Student: Take an oxide between two layers of polycrystalline silicon, and let the barrier height for electrons be the same at every point of its interfaces. I don't see how bumps on the lower layer could change the barrier height that I extract from the current. A barrier height is an energy step at an interface, and shape does not enter it.

Lecturer: The energy step stays as it is. What you extract is a slope, and the slope contains the energy step together with the field at the emitting surface. If you insert the field of a flat capacitor where the emitting surface has a larger one, you can get too low a barrier. We will find the field on a bump, then the tunnel current at a given field, then the slope. The field needs two premises.

Premise 1, geometry. Each bump, or asperity, on the lower electrode is a cap of a sphere of radius r. The oxide over it is a concentric shell of thickness X, so the upper electrode begins at radius r + X. Within the solid angle of the cap the field is radial, as between complete concentric spheres. Between the asperities the oxide is flat and has the same thickness X. The rim where a cap joins the flat part is left out of the model.

Premise 2, electrostatics. Both electrodes are equipotentials. The oxide has a uniform permittivity and contains no charge. The potential drop across the oxide is V > 0, with the upper electrode positive, so that electrons are drawn out of the lower one. Fields and currents are given as magnitudes, and q is the elementary charge.

We call E₀ = V/X the nominal field. It is the field in the flat part.

Student: The voltage is the same over the asperity, and so is the thickness. Why isn't the field there V/X too?

Lecturer: Because the flux spreads. Let ρ be the distance from the centre of the sphere. With no charge in the oxide, Gauss's law makes the flux through a fixed solid angle the same at every ρ. The area it crosses grows as ρ², so the field is E(ρ) = C/ρ² with a constant C. The voltage fixes that constant:

V = ∫ C dρ/ρ², from r to r + X,

V = C[1/r − 1/(r + X)] = CX/[r(r + X)].

Solving for C gives

E(ρ) = V r(r + X)/(Xρ²).  (1)

Put ρ = r to get the field Eₐ at the surface of the asperity:

Eₐ = (V/X)(r + X)/r = F E₀,  F = 1 + X/r.  (2)

F is the field enhancement factor. The permittivity does not appear, since a uniform permittivity is absorbed into C, and C is set by V.

Student: But the field still has to integrate to V over a distance X. It can't be enhanced all the way across.

Lecturer: It isn't. Its mean along the radius is E₀. By (1) it falls through the value E₀ at ρ = √(r(r + X)), and at the upper electrode it is

E(r + X) = (V/X) r/(r + X) = E₀/F.  (3)

The convex inner surface gains a factor F, and the concave outer surface loses the same factor.

Student: Then (2) bothers me in another way. F grows with X, so it seems that a thicker oxide makes the field on the asperity stronger.

Lecturer: At fixed nominal field it does, because you must raise V in proportion to X. To see what happens at fixed voltage, write (2) as

Eₐ = V/X + V/r.

This decreases as X grows. For r ≫ X it tends to the flat value V/X, and for X ≫ r it tends to V/r, the surface field of an isolated sphere at potential V.

Student: I accept the field. Now you need a current, and I want to see where the power of the barrier height comes from.

Lecturer: That takes three more premises.

Premise 3, the barrier. At the interface, the conduction band edge of the oxide lies an energy φ above the Fermi level of the emitting electrode. The band is parabolic, with effective mass m, and no image force is included. We require qV > φ, so that an electron at the Fermi level reaches the oxide conduction band before it reaches the other electrode. Every electron that does so is collected, and none flows back.

Premise 4, the electrons. The emitter is a degenerate electron gas at zero temperature. A tunnelling electron keeps its energy and its wave vector along the interface. Its transmission probability is the WKB factor exp(−G), where G is twice the integral of the decay constant across the forbidden region, and we require G ≫ 1. The occupied states of the emitter extend well beyond the range of energies and wave vectors that carries the current.

Premise 5, local flatness. Along the tunnelling path the field is held at its surface value Eₛ, and the surface is treated as a plane. Thus Eₛ = Eₐ on an asperity and Eₛ = E₀ on the flat part.

Student: Premise 5 contradicts (1). You have just shown that the field falls off as 1/ρ².

Lecturer: It replaces (1) by its value at the surface over the short distance that the electron tunnels. We will first derive the result with it, then put (1) into the exponent and calculate the change.

Let x be the distance from the emitting surface into the oxide. Measured from the Fermi level, the band edge is

U(x) = φ − qEₛx.

It reaches zero at the tunnelling length

ℓ = φ/(qEₛ).  (4)

Since Eₛ ≥ E₀ and qV > φ, this length is less than X. For an electron at the Fermi level moving normal to the surface, the decay constant is √(2mU)/ħ. Substitute x = ℓu, so that U = φ(1 − u):

G = (2/ħ) ∫ √(2mU) dx, from 0 to ℓ,

G = (2ℓ√(2mφ)/ħ) ∫₀¹ √(1 − u) du.

The last integral is 2/3. Inserting (4),

G = B/Eₛ,  B = 4√(2m) φ^(3/2)/(3ħq).  (5)

There is your power. One factor φ^(1/2) comes from the decay constant, and one factor φ comes from the length of the path.

Student: That is one electron. The current is a sum over all of them, and the sum could bring in a further dependence on the field that spoils the slope.

Lecturer: It does bring one in, so we do the sum. Take an electron at an energy w below the Fermi level, with a wave vector of magnitude k along the interface, and define w⊥ = ħ²k²/(2m). Its squared decay constant in the oxide is

2m(U + w)/ħ² + k² = 2m(U + w + w⊥)/ħ².

It therefore tunnels as if the barrier height were φ + w + w⊥. Expand (5) to first order in this extra height:

G(φ + w + w⊥) ≈ G + c(w + w⊥),

c = ∂G/∂φ = 3G/(2φ) = 2√(2mφ)/(ħqEₛ).  (6)

The transmission falls by a factor e over an energy 1/c = 2φ/(3G), which is small against φ when G ≫ 1. At w + w⊥ = 1/c the next term of the expansion equals 1/(6G), so the same condition lets us drop it.

Now count the states. For motion normal to the surface, the number of states per unit length and per spin in an interval dkₓ is dkₓ/(2π), and their velocity is 1/ħ times the derivative of the energy with respect to kₓ. The product is dw/(2πħ). With two spin directions, each transverse state thus brings a current q dw/(πħ) to the barrier. The number of transverse states per unit area is

2πk dk/(2π)² = m dw⊥/(2πħ²).

Multiply these two by the transmission and integrate. Premise 4 lets both integrals run from zero to infinity, and each gives a factor 1/c:

J = [qm/(2π²ħ³)] exp(−G) ∫∫ exp[−c(w + w⊥)] dw dw⊥

J = qm exp(−G)/(2π²ħ³c²).

By (6), c² = 8mφ/(ħqEₛ)². The mass cancels from the prefactor, and the current density is

J(Eₛ) = A Eₛ² exp(−B/Eₛ),  A = q³/(16π²ħφ).  (7)

This is the Fowler–Nordheim law. The further dependence you expected is the factor Eₛ², and we divide it out before taking a slope.

Student: Then tell me what the planar analysis does, step by step.

Lecturer: It takes the total current I and the nominal field E₀ = V/X, and forms

y = ln(I/E₀²),  z = 1/E₀.

A change of the units inside the logarithm adds a constant to y and leaves its slope unchanged. For a flat capacitor, (7) gives a straight line with dy/dz = −B. The analysis assumes that form for any sample, and so defines an apparent barrier φₐₚₚ by

−dy/dz = 4√(2m) φₐₚₚ^(3/2)/(3ħq).

We let it use the correct mass m. Dividing this definition by the expression for B in (5) gives

φₐₚₚ = φ [−(dy/dz)/B]^(2/3).  (8)

Student: And now you will put Eₐ into (7) and forget the flat part. But the asperities may cover a tiny fraction of the electrode. Why should they control the current?

Lecturer: We keep both parts and find the condition. Let Sₐ be the total emitting area of the caps and S₀ the flat area. Both carry the same voltage, so their currents add:

I = Sₐ A F²E₀² exp[−B/(FE₀)] + S₀ A E₀² exp(−B/E₀).  (9)

The ratio of the first term to the second is

R = (Sₐ/S₀) F² exp[(B/E₀)(1 − 1/F)].  (10)

The area enters as a simple factor, whereas the enhancement enters in the exponent. Since F > 1, R increases as the nominal field is lowered.

Divide (9) by E₀², take the logarithm and differentiate with respect to z. The first term contributes the slope −B/F, weighted by its share R/(1 + R) of the current. The second contributes −B, weighted by its share 1/(1 + R). Hence

dy/dz = −(B/F) R/(1 + R) − B/(1 + R)

dy/dz = −(B/F) [1 + (F − 1)/(1 + R)].  (11)

Insert this into (8):

φₐₚₚ = [φ/F^(2/3)] [1 + (F − 1)/(1 + R)]^(2/3).  (12)

For R → 0 the second bracket becomes F, and we recover φ. For R ≫ F the asperities carry nearly all the current, the bracket tends to 1, and

φₐₚₚ = φ/F^(2/3) = φ/(1 + X/r)^(2/3).  (13)

That is the result. The function (1 + a)^(2/3) is concave and lies below its tangent 1 + 2a/3, so (12) exceeds (13) by a fraction of at most (2/3)(F − 1)/(1 + R). This bound says how strongly the asperities must dominate for a given accuracy.

Student: I would have guessed φ/F. And I still object to calling it a lower barrier, when nothing has been lowered.

Lecturer: The barrier has been made thinner. By (4), its width on the asperity is 1/F of its width on the flat part, and its height is still φ. The exponent, which is proportional to φ^(3/2)/Eₛ, is therefore divided by F. The planar analysis holds the field at E₀ and has to account for that factor by changing the height. It needs φₐₚₚ^(3/2) = φ^(3/2)/F, which gives the power 2/3.

Student: Surely the data would expose the mistake. Either the plot would bend, or its intercept would be wrong.

Lecturer: The first term of (9) gives a straight line, so there is no bend while that term dominates. For the intercept, note that A is proportional to 1/φ. Write Aₐₚₚ and Bₐₚₚ for the constants evaluated with the barrier (13). Then Aₐₚₚ = F^(2/3) A and Bₐₚₚ = B/F, and the asperity current is

I = Sₐ F^(4/3) Aₐₚₚ E₀² exp(−Bₐₚₚ/E₀).  (14)

This is the current of a flat capacitor with barrier φₐₚₚ and area SₐF^(4/3). The slope and the intercept supply two numbers, and there are three unknowns: φ, F and Sₐ. The intercept can show that the apparent area differs from the electrode area, but it cannot separate φ from F unless Sₐ is known.

Student: Then is there anything in this model that does separate them?

Lecturer: Reverse the voltage. Let the upper electrode emit under Premises 3 to 5, with the same φ and m. By (3), its concave caps have the surface field E₀/F, and their tunnelling length fits inside the oxide if qV > Fφ. They subtend the same solid angle as the asperities at a radius larger by the factor (r + X)/r = F, so their area is F²Sₐ. In (7) that factor F² cancels against the squared field, and they carry the current

Sₐ A E₀² exp(−FB/E₀).

The flat part carries the same current as before. The ratio of cap current to flat current is now

R′ = (Sₐ/S₀) exp[−(F − 1)B/E₀],

and the weighting that led to (11) gives

dy/dz = −B [1 + (F − 1)R′/(1 + R′)].  (15)

When FR′ ≪ 1, the reverse slope is −B and yields φ. If R ≫ F also holds in the forward direction, the reverse slope divided by the forward slope is F.

Student: You still owe me Premise 5. The electron moves into a weaker field as it tunnels, so you have made the barrier too thin.

Lecturer: Yes, and we can calculate by how much. We correct the exponent and keep the prefactor of (7) as it stands. By (1) and (2), E(ρ) = Eₐr²/ρ². Integrating from r to r + x gives the band edge over the asperity:

U(x) = φ − qEₐ r x/(r + x).  (16)

Take ℓ = φ/(qEₐ) as before, and define

η = ℓ/r = [φ/(qV)] X/(r + X).

Because qV > φ, we have η < 1. Now substitute u = rx/[ℓ(r + x)], which again makes U = φ(1 − u). Solving for x,

x = ℓu/(1 − ηu),  dx = ℓ du/(1 − ηu)².

The electron emerges at u = 1, that is at x = ℓ/(1 − η), which is farther out than ℓ. The integral that gave (5) becomes

G = (B/Eₐ) g(η),

g(η) = (3/2) ∫₀¹ √(1 − u) (1 − ηu)⁻² du.  (17)

At η = 0 we get g = 1, and for η > 0 the integrand is larger, so g > 1.

Student: So I multiply the slope by g.

Lecturer: That would miss a term, because η itself depends on the field. Both η and z are proportional to 1/V. With G = (B/F) z g(η) and z dη/dz = η, we get

dG/dz = (B/F)(g + η dg/dη) = (B/F) s(η),

where s is the derivative of ηg with respect to η. The derivative of η/(1 − ηu)² is (1 + ηu)/(1 − ηu)³, so

s(η) = (3/2) ∫₀¹ √(1 − u) (1 + ηu)(1 − ηu)⁻³ du.  (18)

This too exceeds 1 for η > 0. With the asperities dominant and the prefactor kept, dy/dz = −dG/dz, and (8) gives

φₐₚₚ = φ (s/F)^(2/3).  (19)

For small η, the factor (1 + ηu)(1 − ηu)⁻³ is 1 + 4ηu to first order. Since ∫₀¹ u√(1 − u) du = 4/15, we find s ≈ 1 + (8/5)η, and therefore

φₐₚₚ ≈ [φ/F^(2/3)] [1 + (16/15)η].  (20)

Your objection thus raises the apparent barrier above (13), by a fraction close to ℓ/r when that ratio is small. It also gives the plot a bend, since s depends on the voltage.

The range of (13) can now be stated. The larger exponent (17) multiplies the current ratio R by exp[−(g − 1)B/Eₐ], and the asperities must dominate with this factor included. Thus (13) holds for the concentric, charge-free oxide of Premises 1 and 2, with the tunnelling of Premises 3 and 4, when qV > φ, G ≫ 1, R exp[−(g − 1)B/Eₐ] ≫ F and ℓ ≪ r.

Student: Then show me that these conditions can be met together, for an interpoly oxide 30 nm thick on asperities of radius 50 nm.

Lecturer: Put V = 18 V across it. As assumed parameters of the model, take a barrier φ = 3.2 eV, a mass m of 0.5 times the free electron mass, and an area ratio Sₐ/S₀ = 0.01. The results that depend on them belong to this model.

From (2), F = 1.60. The nominal field is 0.600 V/nm, the field on the asperity is 0.960 V/nm, and the field at the upper electrode above it is 0.375 V/nm. From (5), B = 27.6 V/nm. The exponent G is 46.1 on the flat part and 28.8 on the asperity. Both are large against 1, and qV exceeds Fφ.

Equation (10) gives R = 8.2 × 10⁵, so the asperities dominate in spite of their small area. The flat part raises the apparent barrier by a fraction of at most 4.9 × 10⁻⁷. The slope has the magnitude B/F = 17.3 V/nm, and with F^(2/3) = 1.37, equation (13) gives

φₐₚₚ = 2.34 eV.

That is 0.86 eV below the barrier we put in. In reverse, R′ = 9.8 × 10⁻¹⁵, so (15) returns the full barrier of 3.2 eV.

Student: And the fall of the field along the tunnelling path?

Lecturer: The tunnelling length is ℓ = 3.33 nm, so η = 0.0667, and the electron emerges at 3.57 nm. The integrals (17) and (18) give g = 1.057 and s = 1.117. The larger exponent brings the current ratio to 1.6 × 10⁵, so the asperities still dominate. Equation (19) then gives 2.52 eV, which is 7.6 percent above the value from (13).

An interface whose barrier is 3.2 eV at every point thus appears in the planar analysis with a barrier of 2.34 eV when the field is held at its surface value, and of 2.52 eV at this voltage when its fall along the path is included in the exponent.

The apparent barrier sinks further below φ as the asperities become sharper, as the plot against r shows for X = 30 nm, V = 18 V and Sₐ/S₀ = 0.01, with φ and m as before. At small radii the asperities carry the current, so (12) coincides with (13), and the fall of the field along the path, included in (19), restores only part of the drop. At large radii the flat part takes over, so (13) and (19) no longer apply, and (12) leaves (13) and returns to the true barrier.

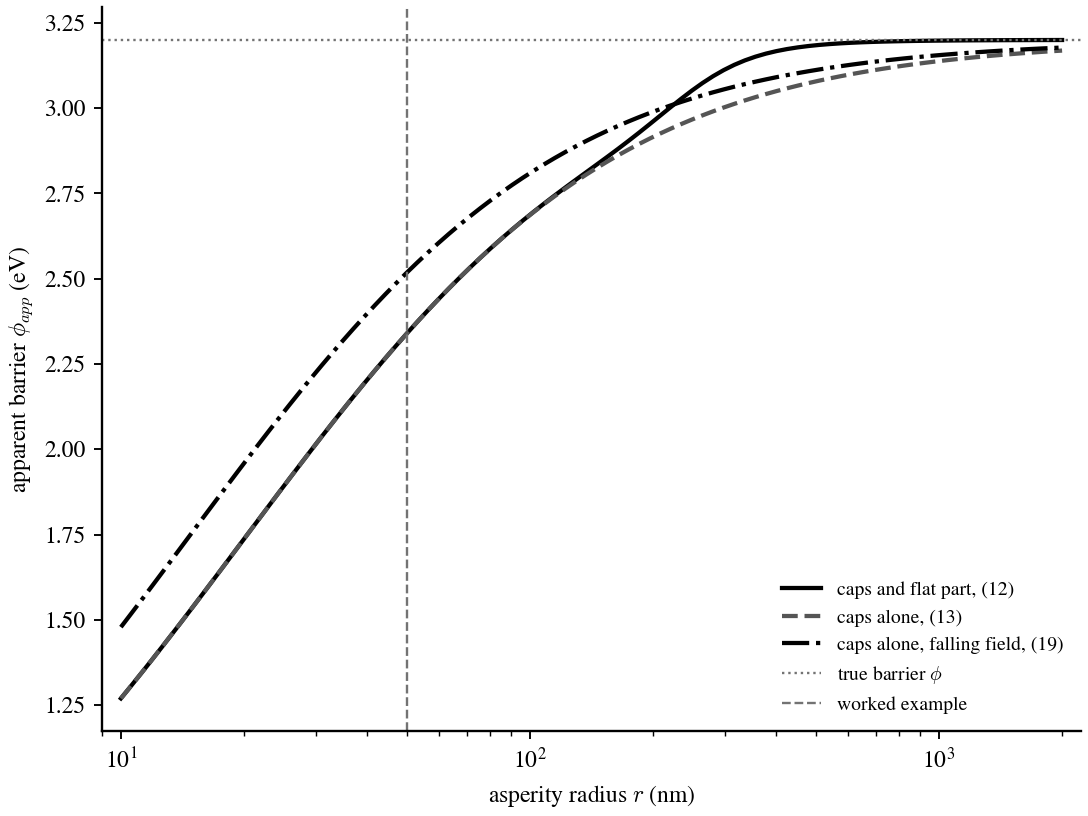

